\section{Diffusional single-fibre efficiency at high P\'eclet number}

\subsection{Premises and conventions}

A long cylindrical fibre of diameter $d_f=2a$ lies across a steady stream that carries suspended particles of diffusion coefficient $D$. The single-fibre efficiency is to be found when convection is strong compared with diffusion. The premises are as follows.

\begin{enumerate}
\item The gas is incompressible, inertia is dropped from its equation of motion (Stokes flow), and it does not slip on the fibre.
\item The neighbouring fibres are represented by Kuwabara's cell: a concentric circle of radius $b$ surrounds the fibre, with solidity $\alpha=a^2/b^2$ and $0<\alpha<1$. On $r=b$ the vorticity is zero and the radial velocity is that of a uniform stream of speed $U$.
\item The particles are points without inertia. They follow the gas, diffuse with constant $D$, feel no external force, do not disturb the flow, and stick at first contact. Their number concentration $c$ is therefore zero at $r=a$.
\item Gas enters the cell with the uniform concentration $c_0$.
\item The P\'eclet number
\begin{equation}
\mathrm{Pe}=\frac{U d_f}{D}
\end{equation}
tends to infinity at fixed $\alpha$. Low solidity is imposed afterwards.
\end{enumerate}

Let $J$ be the number of particles captured per unit time and unit length of fibre. The efficiency is the ratio of $J$ to the number carried by a uniform stream through the projected width of the fibre:
\begin{equation}
E_D=\frac{J}{U d_f c_0}.
\label{eq:def}
\end{equation}

Polar coordinates are centred on the fibre axis, and $\theta$ is measured from the upstream direction. The front stagnation point is at $\theta=0$ and the rear one at $\theta=\pi$. By symmetry the half $0\le\theta\le\pi$ suffices. The stream function is defined by
\begin{equation}
u_\theta=\frac{\partial\psi}{\partial r},\qquad
u_r=-\frac1r\frac{\partial\psi}{\partial\theta}.
\label{eq:stream}
\end{equation}
This makes the velocity divergence-free. A uniform stream has $\psi=Ur\sin\theta$, hence $u_r=-U\cos\theta$, which points towards the fibre on the upstream side.

\subsection{Flow in the cell}

With \eqref{eq:stream} the vorticity is $\omega=\nabla^2\psi$. The curl of the Stokes equation removes the pressure and gives $\nabla^2\omega=0$. The boundary conditions vary as $\sin\theta$ in $\psi$, so write
\begin{equation}
\psi=U a\,F(x)\sin\theta,\qquad x=r/a .
\end{equation}
Then $\omega=(U/a)\,\mathcal L F\,\sin\theta$, where
\begin{equation}
\mathcal L=\frac{d^2}{dx^2}+\frac1x\frac{d}{dx}-\frac1{x^2},
\qquad \mathcal L^2F=0 .
\end{equation}
The functions $x$ and $1/x$ are annihilated by $\mathcal L$. Moreover $\mathcal L(x\ln x)=2/x$ and $\mathcal L(x^3)=8x$, which are annihilated by a second application. The general solution of this fourth-order equation is therefore
\begin{equation}
F=A x+\frac{B}{x}+C x\ln x+G x^3 .
\end{equation}

Zero vorticity at $x=b/a=\alpha^{-1/2}$ requires $2C/x+8Gx=0$ there, so $G=-\alpha C/4$. At the fibre both velocity components vanish, so $F(1)=F'(1)=0$:
\begin{equation}
A+B+G=0,\qquad A-B+C+3G=0 .
\end{equation}
Adding these equations gives $A=-C/2-2G=-(1-\alpha)C/2$. The first then gives $B=-A-G=(2-\alpha)C/4$.

The radial velocity at the outer circle is $-U\cos\theta$ when $F(x)=x$ at $x=\alpha^{-1/2}$. Division of this condition by $x$ gives
\begin{equation}
C\left[-\frac{1-\alpha}{2}+\frac{\alpha(2-\alpha)}{4}
-\frac12\ln\alpha-\frac14\right]=1 .
\end{equation}
The bracket is the Kuwabara factor
\begin{equation}
\mathrm{Ku}=-\frac12\ln\alpha-\frac34+\alpha-\frac{\alpha^2}{4},
\label{eq:ku}
\end{equation}
and $C=1/\mathrm{Ku}$. Thus
\begin{equation}
F=\frac1{\mathrm{Ku}}\left[x\ln x-\frac{1-\alpha}{2}x
+\frac{2-\alpha}{4x}-\frac{\alpha x^3}{4}\right].
\label{eq:F}
\end{equation}

The sign of $F$ decides where the gas near the fibre comes from. Since $d\mathrm{Ku}/d\alpha=-(1-\alpha)^2/(2\alpha)<0$ and $\mathrm{Ku}=0$ at $\alpha=1$, the factor is positive for $0<\alpha<1$. Next,
\begin{equation}
\mathcal L F=\frac{d}{dx}\left[\frac1x\frac{d(xF)}{dx}\right]
=\frac{2}{\mathrm{Ku}}\left(\frac1x-\alpha x\right),
\end{equation}
which is positive inside the cell. The square bracket vanishes at $x=1$, so it is positive for larger $x$. Hence $xF$ increases from zero, and $F>0$ between the fibre and the outer circle. The radial velocity $u_r=-U(F/x)\cos\theta$ is inward for $\theta<\pi/2$ and outward for $\theta>\pi/2$. Every streamline with $\psi>0$ thus enters through the upstream half of the outer circle and leaves through the downstream half. There are no closed streamlines.

Near the fibre the first nonzero Taylor coefficient is needed. From \eqref{eq:F},
\begin{equation}
F''(1)=2B+C+6G=\frac{2(1-\alpha)}{\mathrm{Ku}} .
\end{equation}
With
\begin{equation}
\kappa=\frac{1-\alpha}{\mathrm{Ku}}
\end{equation}
it follows that
\begin{equation}
F=\kappa(x-1)^2+O\big((x-1)^3\big),\qquad
F'=2\kappa(x-1)+O\big((x-1)^2\big).
\label{eq:near}
\end{equation}

\subsection{The concentration boundary layer}

In the steady state the concentration obeys
\begin{equation}
u_r\frac{\partial c}{\partial r}+\frac{u_\theta}{r}\frac{\partial c}{\partial\theta}
=D\left(\frac{\partial^2c}{\partial r^2}+\frac1r\frac{\partial c}{\partial r}
+\frac1{r^2}\frac{\partial^2c}{\partial\theta^2}\right).
\label{eq:cd}
\end{equation}
At distances from the fibre comparable with $a$, the right-hand side drops out as $\mathrm{Pe}\to\infty$. Then $c$ is constant along streamlines, and since these come from the inlet, $c=c_0$. This value contradicts $c=0$ on the fibre, so a thin layer must join the two.

Let the layer have thickness of order $\epsilon a$ and put $r=a(1+\epsilon Y)$. By \eqref{eq:near}, to leading order in $\epsilon$,
\begin{equation}
u_r=-U\kappa\epsilon^2Y^2\cos\theta,\qquad
u_\theta=2U\kappa\epsilon Y\sin\theta .
\end{equation}
Both convective terms in \eqref{eq:cd} are then of order $U\kappa\epsilon c_0/a$. Radial diffusion is of order $Dc_0/(a^2\epsilon^2)$. Their balance fixes
\begin{equation}
\epsilon^3=\frac{D}{\kappa U a}=\frac{2}{\kappa\,\mathrm{Pe}} .
\label{eq:eps}
\end{equation}
Relative to the radial term, the curvature term $r^{-1}\partial c/\partial r$ is of order $\epsilon$ and tangential diffusion is of order $\epsilon^2$. Both vanish in the limit at fixed $\theta<\pi$. Division of \eqref{eq:cd} by $U\kappa\epsilon/a$ leaves
\begin{equation}
2Y\sin\theta\,\frac{\partial c}{\partial\theta}
-Y^2\cos\theta\,\frac{\partial c}{\partial Y}
=\frac{\partial^2c}{\partial Y^2},
\label{eq:bl}
\end{equation}
with $c=0$ at $Y=0$ and $c\to c_0$ as $Y\to\infty$.

\subsection{Similarity solution}

Seek a profile whose shape is the same at each angle and whose width varies:
\begin{equation}
c=c_0\,g(\eta),\qquad \eta=\frac{Y}{\Delta(\theta)} .
\end{equation}
The derivatives are
\begin{equation}
\frac{\partial c}{\partial\theta}=-c_0\frac{\Delta'}{\Delta}\eta g',\qquad
\frac{\partial c}{\partial Y}=\frac{c_0}{\Delta}g',\qquad
\frac{\partial^2c}{\partial Y^2}=\frac{c_0}{\Delta^2}g'' .
\end{equation}
Substitution into \eqref{eq:bl} and multiplication by $\Delta^2/c_0$ yield
\begin{equation}
g''+\left[2\Delta^2\Delta'\sin\theta+\Delta^3\cos\theta\right]\eta^2g'=0 .
\end{equation}
The variables separate if the square bracket is constant. Its value merely sets the scale of $\Delta$, and 3 is convenient.

The profile equation is then $g''+3\eta^2g'=0$, so $g'$ is proportional to $e^{-\eta^3}$. The conditions $g(0)=0$ and $g(\infty)=1$, together with $\int_0^\infty e^{-t^3}dt=\Gamma(4/3)$, give
\begin{equation}
g(\eta)=\frac1{\Gamma(4/3)}\int_0^\eta e^{-t^3}\,dt,\qquad
g'(0)=\frac1{\Gamma(4/3)} .
\label{eq:g}
\end{equation}

For the width, set $H=\Delta^3$, so that $H'=3\Delta^2\Delta'$. The bracket condition becomes
\begin{equation}
\frac23\sin\theta\,H'+\cos\theta\,H=3 .
\end{equation}
Multiplication by $\frac32\sin^{1/2}\theta$ turns the left-hand side into a total derivative:
\begin{equation}
\frac{d}{d\theta}\left(\sin^{3/2}\theta\;H\right)=\frac92\sin^{1/2}\theta .
\end{equation}
The layer must have finite width at the front stagnation point, so the integration constant is zero. With
\begin{equation}
S(\theta)=\int_0^\theta\sin^{1/2}t\,dt
\end{equation}
the result is
\begin{equation}
\Delta^3(\theta)=\frac{9\,S(\theta)}{2\sin^{3/2}\theta} .
\label{eq:delta}
\end{equation}
As $\theta\to0$, $S\to\frac23\theta^{3/2}$ and $\Delta^3\to3$. The physical width at the front is therefore
\begin{equation}
\delta_0=3^{1/3}\epsilon a .
\label{eq:front}
\end{equation}

Near the rear, put $\varphi=\pi-\theta$. Equation \eqref{eq:delta} gives $\Delta\propto\varphi^{-1/2}$, so the layer thickens. Tangential diffusion, of relative order $\epsilon^2\Delta^2/\varphi^2$, becomes comparable with radial diffusion when $\varphi$ is of order $\epsilon^{2/3}$. The layer flux there is proportional to $1/\Delta$, hence to $\varphi^{1/2}$, and its integral over the region is of order $\varphi^{3/2}$, hence of order $\epsilon$ relative to the whole. It is taken as a further premise that the true flux into this shrinking region has no larger order than the layer flux at its edge. The region then does not contribute to the leading-order capture rate.

\subsection{Capture rate}

The particle flux density onto the fibre is
\begin{equation}
j(\theta)=D\left.\frac{\partial c}{\partial r}\right|_{r=a}
=\frac{Dc_0}{\epsilon a\,\Gamma(4/3)\,\Delta(\theta)} .
\end{equation}
Both halves of the fibre contribute equally, so
\begin{equation}
J=2\int_0^\pi j\,a\,d\theta
=\frac{2Dc_0}{\epsilon\,\Gamma(4/3)}\int_0^\pi\frac{d\theta}{\Delta(\theta)} .
\label{eq:J}
\end{equation}
Since $S'=\sin^{1/2}\theta$, the integral up to any angle is elementary in $S$:
\begin{equation}
\int_0^\theta\frac{dt}{\Delta(t)}
=\left(\frac29\right)^{1/3}\int_0^{S(\theta)}S^{-1/3}\,dS
=\frac32\left(\frac29\right)^{1/3}S(\theta)^{2/3} .
\label{eq:int}
\end{equation}
At the rear the beta integral gives
\begin{equation}
S(\pi)=\frac{\sqrt\pi\,\Gamma(3/4)}{\Gamma(5/4)} .
\label{eq:spi}
\end{equation}

Insert \eqref{eq:J} and \eqref{eq:int} into \eqref{eq:def}, with $d_f=2a$:
\begin{equation}
E_D=\frac{D}{Ua}\,\frac1\epsilon\,\frac{1}{\Gamma(4/3)}\,
\frac32\left(\frac29\right)^{1/3}S(\pi)^{2/3} .
\end{equation}
Here $D/(Ua)=2/\mathrm{Pe}$, and \eqref{eq:eps} gives $1/\epsilon=(\kappa\,\mathrm{Pe}/2)^{1/3}$. The numerical factors combine as
\begin{equation}
2\cdot\frac1{2^{1/3}}\cdot\frac32\left(\frac29\right)^{1/3}
=\frac{3}{9^{1/3}}=3^{1/3} .
\end{equation}
Hence
\begin{equation}
E_D=K\left(\frac{1-\alpha}{\mathrm{Ku}}\right)^{1/3}\mathrm{Pe}^{-2/3},
\qquad
K=\frac{3^{1/3}}{\Gamma(4/3)}
\left[\frac{\sqrt\pi\,\Gamma(3/4)}{\Gamma(5/4)}\right]^{2/3}.
\label{eq:general}
\end{equation}
The constant is $K=2.892$. At low solidity $(1-\alpha)^{1/3}\to1$, while the logarithm in $\mathrm{Ku}$ must be kept. The result is
\begin{equation}
\boxed{\,E_D=2.9\;\mathrm{Ku}^{-1/3}\,\mathrm{Pe}^{-2/3}\,}
\label{eq:main}
\end{equation}
for point particles in Kuwabara flow, to leading order for $\mathrm{Pe}\to\infty$ and then $\alpha\to0$.

\subsection{Particle balance and consequences}

The capture rate can also be found from the particles missing in the stream. Let $q=1-c/c_0$. Equation \eqref{eq:bl} is linear and is satisfied by a constant, so $q$ obeys it too. In conservative form,
\begin{equation}
\frac{\partial}{\partial\theta}(2Y\sin\theta\,q)
-\frac{\partial}{\partial Y}(Y^2\cos\theta\,q)
=\frac{\partial^2q}{\partial Y^2} .
\end{equation}
Integrate over $Y$ from zero to infinity. The second term vanishes at both limits, and the right-hand side gives $-\partial q/\partial Y$ at $Y=0$, which equals $g'(0)/\Delta$. Integration over angle from the front, where $\sin\theta=0$, then gives
\begin{equation}
\int_0^\infty2Y\sin\theta\,q\,dY
=\frac1{\Gamma(4/3)}\int_0^\theta\frac{dt}{\Delta(t)} .
\label{eq:balance}
\end{equation}
The left-hand side is the deficit carried past the angle $\theta$, and the right-hand side is the capture upstream of it. The similarity profile permits separate evaluation of the left-hand side. Integration by parts gives
\begin{equation}
\int_0^\infty\eta(1-g)\,d\eta=\frac12\int_0^\infty\eta^2g'\,d\eta
=\frac1{6\,\Gamma(4/3)} ,
\end{equation}
so the deficit is $\sin\theta\,\Delta^2/[3\Gamma(4/3)]$. By \eqref{eq:delta} this equals $\frac13(9/2)^{2/3}S^{2/3}/\Gamma(4/3)$. Since $\frac13(9/2)^{2/3}=\frac32(2/9)^{1/3}$, it agrees with \eqref{eq:int}.

Equation \eqref{eq:int} also shows where the particles land. The fraction captured between the front and the angle $\theta$ is $[S(\theta)/S(\pi)]^{2/3}$. Because $S(\pi/2)=S(\pi)/2$, the upstream half of the surface receives the fraction $2^{-2/3}=0.630$ of the deposit.

How is the deposit distributed around the fibre? The figure shows the flux density of the layer solution relative to its value at the front, together with the fraction captured up to the angle $\theta$; at leading order neither curve depends on $\mathrm{Pe}$ or $\alpha$. At $\theta=\pi/2$ the flux density is still 0.82 of its front value, and it then falls to zero at the rear, where the captured fraction levels off.

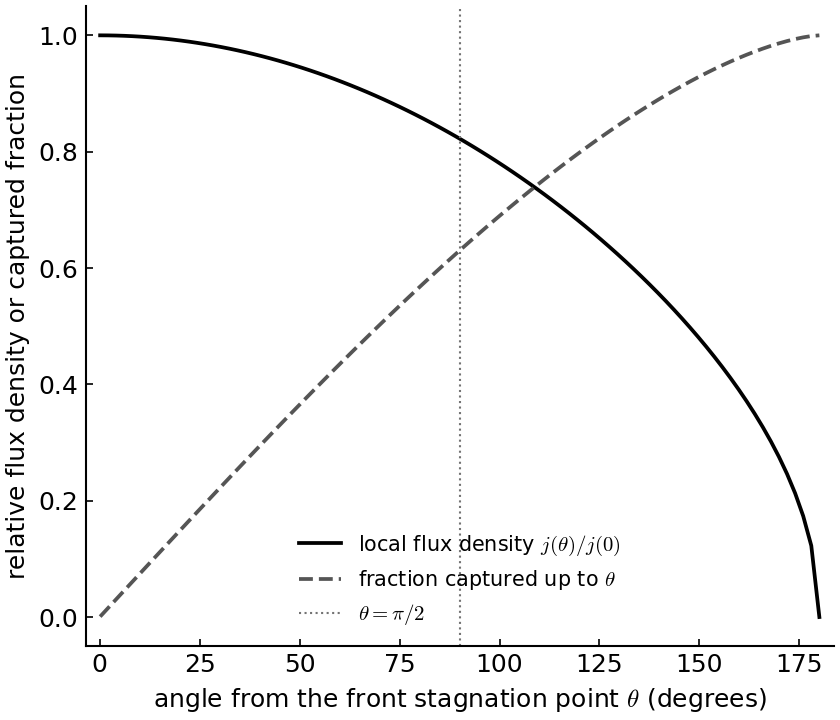

At fixed solidity, \eqref{eq:main} gives $E_D\propto D^{2/3}U^{-2/3}d_f^{-2/3}$. A faster stream lowers the efficiency, but the capture rate $J=E_DUd_fc_0$ grows as $U^{1/3}$ at fixed $c_0$.

\subsection{Numerical illustration: metal particles in nitrogen}

Consider metal particles of diameter $d_p=20$ nm in nitrogen at 300 K and 100 kPa. The gas passes steel fibres of diameter $d_f=10$ $\mu$m at $U=0.3$ m/s, and the solidity is $\alpha=0.05$. The metal and the steel enter through these dimensions and the sticking premise.

The diffusion coefficient follows from the Einstein relation and Stokes drag reduced by a slip factor $C_s$:
\begin{equation}
D=\frac{k_BT\,C_s}{3\pi\mu d_p} .
\end{equation}
The model uses an assumed gas viscosity $\mu=1.8 \times 10^{-5}$ Pa\,s and an assumed slip factor $C_s=11$. These give $D=1.34 \times 10^{-8}$ m$^2$/s, and therefore
\begin{equation}
\mathrm{Pe}=223,\qquad \mathrm{Ku}=0.797 .
\end{equation}

The premises can be compared with these values. The ideal-gas density is $\rho=pm/(k_BT)$ with molecular mass $m=28$ amu, and the Reynolds number $\rho Ud_f/\mu$ is 0.187. From \eqref{eq:front}, the front width of the concentration layer is $\delta_0=1.41$ $\mu$m, less than one third of the fibre radius. The particle radius is less than one hundredth of $\delta_0$, in accordance with the treatment of the particles as points.

The low-solidity result \eqref{eq:main}, evaluated with the unrounded constant $K$, gives
\begin{equation}
E_D=K\,\mathrm{Ku}^{-1/3}\mathrm{Pe}^{-2/3}=0.0847 .
\end{equation}
Retaining the factor $(1-\alpha)^{1/3}$ as in \eqref{eq:general} gives 0.0833. In the low-solidity model each fibre thus captures as many particles as the undisturbed stream carries through a strip of width $E_Dd_f=0.847$ $\mu$m.